## Breakaway from impurity drag: limits and scales

**Premises.** A flat grain boundary moves at steady velocity $v\ge0$ through a solid with solute atomic fraction $C$. The driving pressure $P$ is the free energy released per swept volume. We adopt the drag law

$$P=\frac{v}{M}+\frac{aCv}{1+b^2v^2},$$

with positive constants $M$ (intrinsic mobility), $a$ (drag coefficient) and $b$ (an inverse velocity). We assume that a velocity off this curve rises when the applied pressure exceeds the right-hand side and falls otherwise. Rising parts of the curve are then stable and falling parts unstable.

**One number sets the shape.** The five quantities $P$, $v$, $M$, $aC$ and $b$ contain two independent dimensions, pressure and velocity, and so form three groups:

$$u=bv,\qquad p=MbP,\qquad K=aCM,$$

$$p=u+\frac{Ku}{1+u^2}.$$

The velocity scale is $1/b$ and the pressure scale is $P_0=1/(Mb)$. The group $K$ is the ratio of solute friction to intrinsic friction at low speed. Since $b$ merely rescales the axes, it cannot enter the criterion for a fold in the curve.

**Where the 8 comes from.** The slope can be written as

$$\frac{dp}{du}=1+K\frac{1-u^2}{(1+u^2)^2}=1-\frac K8+\frac K8\left(\frac{u^2-3}{u^2+1}\right)^2 .$$

The last term is non-negative and vanishes at $u=\sqrt3$. For every $K>0$ this is the inflection, with the least slope, $1-K/8$. The slope is positive at small and at large $u$, so three velocities share one pressure over a range of $P$ if and only if

$$\boxed{aCM>8.}$$

At $K=8$ the law becomes $p-3\sqrt3=(u-\sqrt3)^3/(1+u^2)$. With the real cube root $z=[4(p-3\sqrt3)]^{1/3}$, iteration gives $u-\sqrt3=z+z^2/(2\sqrt3)+\dots$ The velocity is still single-valued, but has a vertical tangent at $bv=\sqrt3$, $P=3\sqrt3\,P_0$.

**Weak drag, low pressure, high pressure.** Inverting the law by one iteration in each limit gives:

| Limit | Velocity | Relative size of the correction |
|---|---|---|
| $K\to0$ | $u\simeq p-Kp/(1+p^2)$ | $K/(1+p^2)$ |
| $p\to0$ | $u\simeq p/(1+K)+Kp^3/(1+K)^4$ | $Kp^2/(1+K)^3$ |
| $p\to\infty$ | $u\simeq p-K/p$ | $K/p^2$ |

The slow boundary has mobility $M/(1+K)$, and the fast one recovers $M$. For small $K$ the crossover lies at $p\sim1$. For large $K$ the slow expansion extends up to $p\sim K$ and the fast one down to $p\sim\sqrt K$, so their ranges overlap.

**The two edges of the window.** With $w=u^2$, zero slope means $w^2-(K-2)w+K+1=0$, or

$$w_\pm=\tfrac12\left[K-2\pm\sqrt{K(K-8)}\right].$$

At either root $K=(1+w)^2/(w-1)$, and hence $p=2w^{3/2}/(w-1)$. The slow branch ends at $w_-$, at the breakaway pressure $p_b$. The fast branch ends at $w_+$, at the recapture pressure $p_r$. Substitution gives

$$p_{b,r}^2=\tfrac18\left[(K+1)(K-8)+3^3K\pm\sqrt{K(K-8)^3}\right],$$

with the upper sign for $p_b$. Between these pressures both branches are stable, and the velocity depends on the side from which the window was entered.

**Both jumps have the same ratio.** The law is the cubic $u^3-pu^2+(1+K)u-p=0$, whose roots have the product $p$. At an edge the double root is $\sqrt w$, so the boundary lands at $u=p/w$, and its velocity is multiplied by $2/(w-1)$. The quadratic for $w$ gives $(w_--1)(w_+-1)=4$. Breakaway therefore raises the velocity, and recapture lowers it, by one factor:

$$J=\tfrac14\left[K-4+\sqrt{K(K-8)}\right].$$

**Just above threshold.** Put $K=8+\epsilon$. The edge formula gives $p_b^2-p_r^2=\tfrac14\sqrt{K\epsilon^3}$ and $p_bp_r=(1+K)^{3/2}$, from which $p_b+p_r=6\sqrt3\,(1+\epsilon/12+\dots)$. Division yields

$$p_b-p_r=\left(\frac\epsilon6\right)^{3/2}\left(1-\frac{\epsilon}{48}+\dots\right).$$

The window opens as a cusp. As the crossover to a wide window we take $p_b=2p_r$, which occurs at $K=$ 58.8.

**Far above threshold.** Now $w_-\simeq1+4/K$ and $w_+\simeq K-3$, so that

$$p_b\simeq\frac K2+1+\frac1K,\qquad p_r\simeq2\sqrt K-\frac1{\sqrt K},\qquad J\simeq\frac K2-2 .$$

In physical units the leading terms are

$$P_b\simeq\frac{aC}{2b},\qquad P_r\simeq\frac2b\sqrt{\frac{aC}{M}} .$$

Breakaway requires the peak solute drag, which is linear in $C$ and independent of $M$. Recapture occurs where intrinsic friction equals the solute tail $aC/(b^2v)$, and scales as $\sqrt C$.

The two scalings emerge from the exact edge formula, plotted here against $K$ together with the leading terms $K/2$ and $2\sqrt K$. The edges leave the cusp at $K=8$, $p=3\sqrt3$, and are already close to these terms at the crossover $K=$ 58.8, where $p_b=2p_r$. Only the fast branch exists above $p_b$ and only the slow one below $p_r$, while both are stable in the window between.

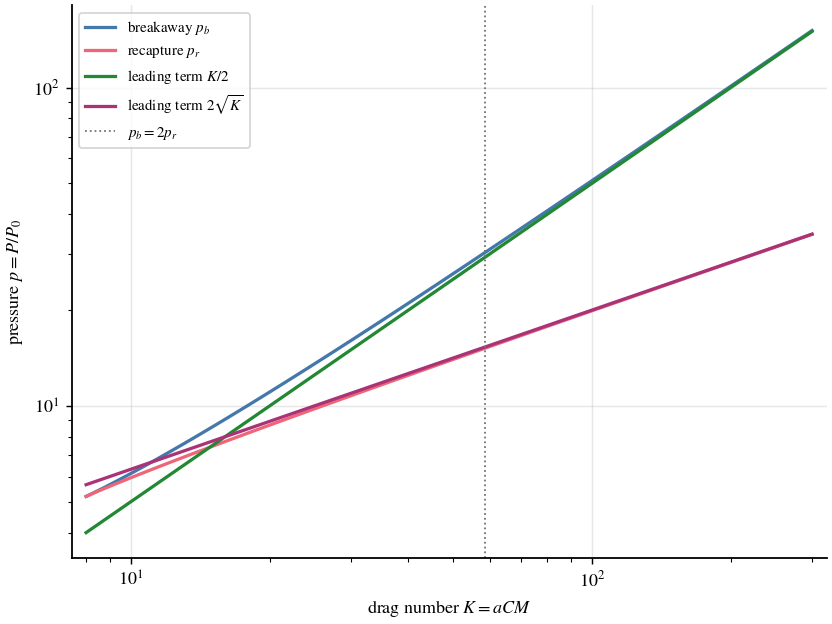

**What $a$ and $b$ contain.** We fix them by matching the solute term to the slow and fast limits of a diffusion model. Let $N$ be the site density, $D$ a constant solute diffusivity, $T$ the temperature, and $k_BT\phi(x)$ the solute energy at distance $x$ ahead of the boundary. For a dilute local fraction $c\ll1$, steady diffusion in the boundary frame and the resulting drag obey

$$D(c'+c\phi')+v(c-C)=0,\qquad P_d=-Nk_BT\int c\,\phi'\,dx .$$

At low speed, $c=Ce^{-\phi}(1+h)$ with $h'=(v/D)(e^\phi-1)$ to first order, and integration by parts gives $P_d=aCv$. At high speed, $c\simeq C(1-D\phi'/v)$ gives $P_d=aC/(b^2v)$. The coefficients are

$$a=\frac{4Nk_BT}{D}\int\sinh^2\frac\phi2\,dx,\qquad \frac a{b^2}=Nk_BTD\int\phi'^2\,dx .$$

Take a triangular well of depth $E$ and half-width $\delta$: $\phi=-\eta(1-|x|/\delta)$ for $|x|<\delta$ and zero outside, with $\eta=E/k_BT$. Then

$$K=4\Lambda CS,\qquad b=\frac{\delta\sqrt{2S}}{D\eta},\qquad S=\frac{\sinh\eta}{\eta}-1,\qquad \Lambda=\frac{Nk_BT\delta M}{D}.$$

The threshold content is $C_*=2/(\Lambda S)$. At large $K$, $P_b\simeq CNk_BT\eta\sqrt{2S}$, which contains neither $D$ nor $M$.

**Shallow and deep wells.** For $\eta\ll1$, $S\simeq\eta^2/3!+\eta^4/5!$, so $C_*\simeq12/(\Lambda\eta^2)$ to leading order. The two terms of $S$ are equal at $\eta=2\sqrt5$, which marks the crossover. For $\eta\gg1$, $S\simeq(e^\eta/2\eta)(1-2\eta e^{-\eta})$. The equilibrium occupancy of the well centre at threshold is then $C_*e^\eta\simeq4\eta/\Lambda$, so reaching the threshold within the dilute premise requires $\Lambda\gg4\eta$.

**Numbers for plated copper.** Consider a film at 300 K with 20 ppm (atomic) of sulfur from accelerator breakdown, taken as uniformly dissolved. The following parameters are assumed, and the results are those of this model:

- $N=$ 8.5 × 10²⁸ m⁻³, $\delta=$ 0.5 nm and $E=$ 0.2 eV;
- $D=$ 10⁻²¹ m²/s and $M=$ 2 × 10⁻¹⁷ m⁴/(J s).

They give $\eta=$ 7.74, $\Lambda=$ 3520 and a small central occupancy $Ce^\eta=$ 0.046. The scales are $1/b=$ 9.02 × 10⁻⁴ nm/s and $P_0=$ 0.0451 MPa. The threshold is $C_*=$ 3.86 ppm, below all three contents in the table. Brackets hold the large-$K$ expansions with their corrections.

| $C$ (ppm) | $K$ | $P_r$ (MPa) | $P_b$ (MPa) | $J$ |
|---|---|---|---|---|
| 5 | 10.4 | 0.274 (0.276) | 0.284 (0.283) | 2.82 |
| 10 | 20.7 | 0.400 (0.401) | 0.515 (0.514) | 8.23 |
| 20 | 41.4 | 0.573 (0.574) | 0.980 (0.980) | 18.6 |

**Consequence for self-annealing.** Let a flat front consume cubic grains of edge $d$ and boundary energy $\gamma$. Their boundary area per volume is $3/d$, so $P=3\gamma/d$. With assumed values $\gamma=$ 0.6 J/m² and $d=$ 100 nm, $P=$ 18 MPa, above breakaway at 20 ppm. The front moves at 0.360 nm/s, and sulfur slows it by the fraction $K/p^2\simeq$ 2.6 × 10⁻⁴.

If the matrix coarsens, the front stays on the fast branch until $d=3\gamma/P_r=$ 3140 nm, where its velocity drops by the factor 18.6. A front already on the slow branch breaks away when it meets grains finer than $3\gamma/P_b=$ 1840 nm. Between these two sizes, fast and slow fronts can coexist at the same sulfur content.